QUESTION

How much of a reconstructed GaAs(001) surface gets through N graphene sheets?

I am modelling remote epitaxy on a GaAs(001) surface whose lateral period has doubled along x. My model cell is 2a long in x and a long in y, with an assumed a = 0.4 nm. It holds two equal spots of charge q, one at (0, u) and one at (a, −u), with an assumed sideways shift u = 0.05 nm. A uniform background of opposite charge makes the plane neutral.

Between this plane and the growing film lie N graphene sheets, each with an assumed thickness t = 0.35 nm. I neglect screening by the sheets and keep the surface charge fixed when they are inserted.

The film reads the substrate through the lateral waves of the electrostatic potential. By what factor do the sheets weaken the wave that decays most slowly with height? And how many sheets may I insert if at least a fraction f = 0.002 of that wave must remain?

ANSWER

The factor is exp(−2πNt/a). One sheet leaves a fraction 0.00410 of the wave, and your requirement allows N = 1. The doubled period suggests exp(−πNt/a) instead, which is wrong for this surface. Here is how that answer arises and where it breaks.

Conventions

The charge plane is z = 0. The film's first layer sits at z = d > 0 without sheets and at z = d + Nt with them. The surface charge σ is the total charge, including the bound charge on the GaAs face, and there is no other charge. The permittivity in Poisson's equation is therefore ε₀ on both sides. I expand

σ(x, y) = Σ σ_G exp(i G·r), with r = (x, y) and G = |G| in the formulas for length and decay.

WRONG ATTEMPT (do not use its result)

(W1) A charge harmonic σ_G produces the potential amplitude σ_G exp(−Gz)/(2ε₀G) at height z.

(W2) The cell is 2a long in x, so the shortest nonzero reciprocal vector is (π/a, 0), with length π/a.

(W3) Small G means slow decay, so the slowest wave of the potential has G = π/a.

(W4) Raising the film by Nt therefore weakens the template by exp(−πNt/a). One sheet leaves 0.0640, two sheets leave 0.00410, and the requirement f = 0.002 allows N = 2.

The symptom

Average the charge over y. The spots turn into straight rows parallel to y, at x = 0, a, 2a and so on. Every row carries the same charge per length, q/a, and the shift u has dropped out. The averaged charge therefore repeats after a, not after 2a.

A wave with G = (π/a, 0) does not depend on y, so the averaging leaves it untouched. But this wave changes sign when x grows by a, while the averaged charge does not change at all. Its amplitude must equal its own negative, so it is zero. The attempt has computed the attenuation of a wave that is absent: its ratio "with sheets over without sheets" is 0/0.

The faulty line

It is W3. W1 and W2 are correct. W2 lists a vector that the cell permits; W3 takes for granted that the charge has a nonzero amplitude there. The structure factor decides that, and it was never evaluated.

The mended derivation

1. Potential of one harmonic. Away from the plane, Laplace's equation gives φ_G″ = G²φ_G. The solution that is bounded on both sides and continuous at z = 0 is

φ_G(z) = C exp(−G|z|).

By Gauss's law the normal field jumps by σ_G/ε₀ across the plane, so 2GC = σ_G/ε₀ and

φ_G(z) = σ_G exp(−G|z|)/(2ε₀G).

2. Effect of the sheets. Moving the film from d to d + Nt multiplies each harmonic with σ_G ≠ 0 by

φ_G(d + Nt)/φ_G(d) = exp(−NGt).

The height d and the prefactor cancel.

3. Permitted vectors. For integers h and k,

G = (πh/a, 2πk/a), |G| = (π/a) √(h² + 4k²).

4. Amplitudes. The cell area is 2a². Adding the phases of the two spots gives, for (h, k) ≠ (0, 0),

σ_hk = (q/2a²) [exp(−ikχ) + (−1)^h exp(ikχ)], with χ = 2πu/a.

The uniform background enters at h = k = 0 and nowhere else. The bracket equals

2 cos(kχ) for even h,
−2i sin(kχ) for odd h.

For odd h and k = 0 it vanishes, whatever the value of u. This is the extinction caused by the glide symmetry (x, y) → (x + a, −y), which exchanges the two kinds of spot.

5. Shortest vector that survives. A length below 2π/a requires h² + 4k² < 4, which leaves (±1, 0) besides the origin. Both are extinct. At length 2π/a the vectors (±2, 0) have the bracket 2, so they survive. The slowest wave thus has G = 2π/a, and

remaining fraction = exp(−2πNt/a).

6. Number of sheets. Requiring exp(−2πNt/a) ≥ f gives

N ≤ a ln(1/f)/(2πt) = 1.13,

so the largest whole number is N = 1.

What happens to the doubled period

The doubling is real: it sits in the waves with odd h and sin(kχ) ≠ 0. These have k ≠ 0 and hence h² + 4k² ≥ 5, so the slowest of them to decay are (±1, ±1), whose bracket has the magnitude 2 sin χ = 1.41 here. Their length is √5 π/a, which exceeds 2π/a. They fade as exp(−√5 πNt/a), and one sheet leaves 0.00214 of them. So the part of the template that tells the film about the doubled period decays faster than the slowest wave, although the doubled period is the longer one.

Size of the error

The wrong fraction divided by the right one is exp(πNt/a), so the error grows exponentially with the number of sheets. In your model:

N = 1: wrong 0.0640, right 0.00410, overestimate by a factor of 15.6
N = 2: wrong 0.00410, right 1.68 × 10⁻⁵, overestimate by a factor of 244

The right fraction is the square of the wrong one. If you followed the wrong attempt and inserted N = 2, the slowest wave would keep a fraction 1.68 × 10⁻⁵ instead of the required 0.002. It would be too weak by a factor of 119.

The plot below shows the remaining fraction against N for a = 0.4 nm and t = 0.35 nm, with lines drawn through the whole numbers of sheets as a guide. The slowest wave falls below the required fraction between one and two sheets, whereas the wrong attempt stays above it until between two and three. The slowest waves that carry the doubled period lie lowest of all.

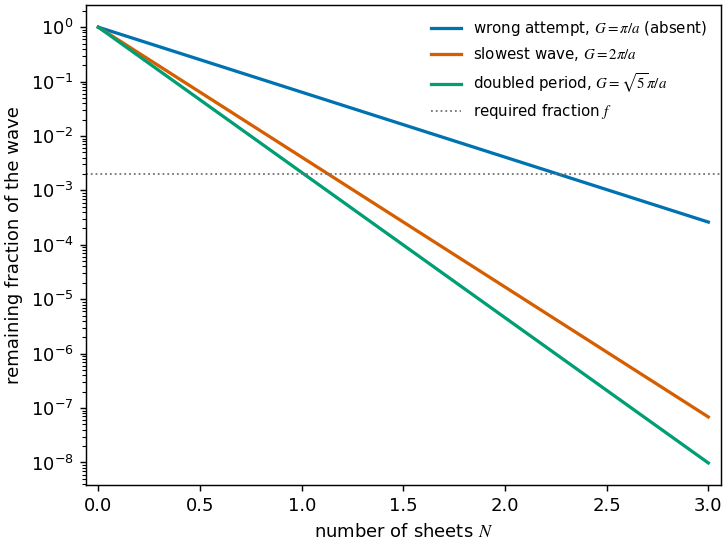

A check without structure factors

Take the rows from the symptom again. Each is a line with charge q/a per length, and the rows are a apart. Up to terms independent of x, their summed potential is

φ(x, z) = −(q/(4πε₀a)) ln[2 cosh(2πz/a) − 2 cos(2πx/a)].

For z > 0 the logarithm expands as

2πz/a − 2 Σ (1/n) exp(−2πnz/a) cos(2πnx/a), n = 1, 2, 3, …

There is no term cos(πx/a). The first wave is

(q/(2πε₀a)) exp(−2πz/a) cos(2πx/a).

Steps 1 and 4 give the same amplitude: the vectors (2, 0) and (−2, 0) each have σ_G = q/a², and their two exponentials add up to this cosine. Raising z by Nt multiplies it by exp(−2πNt/a), in agreement with step 5.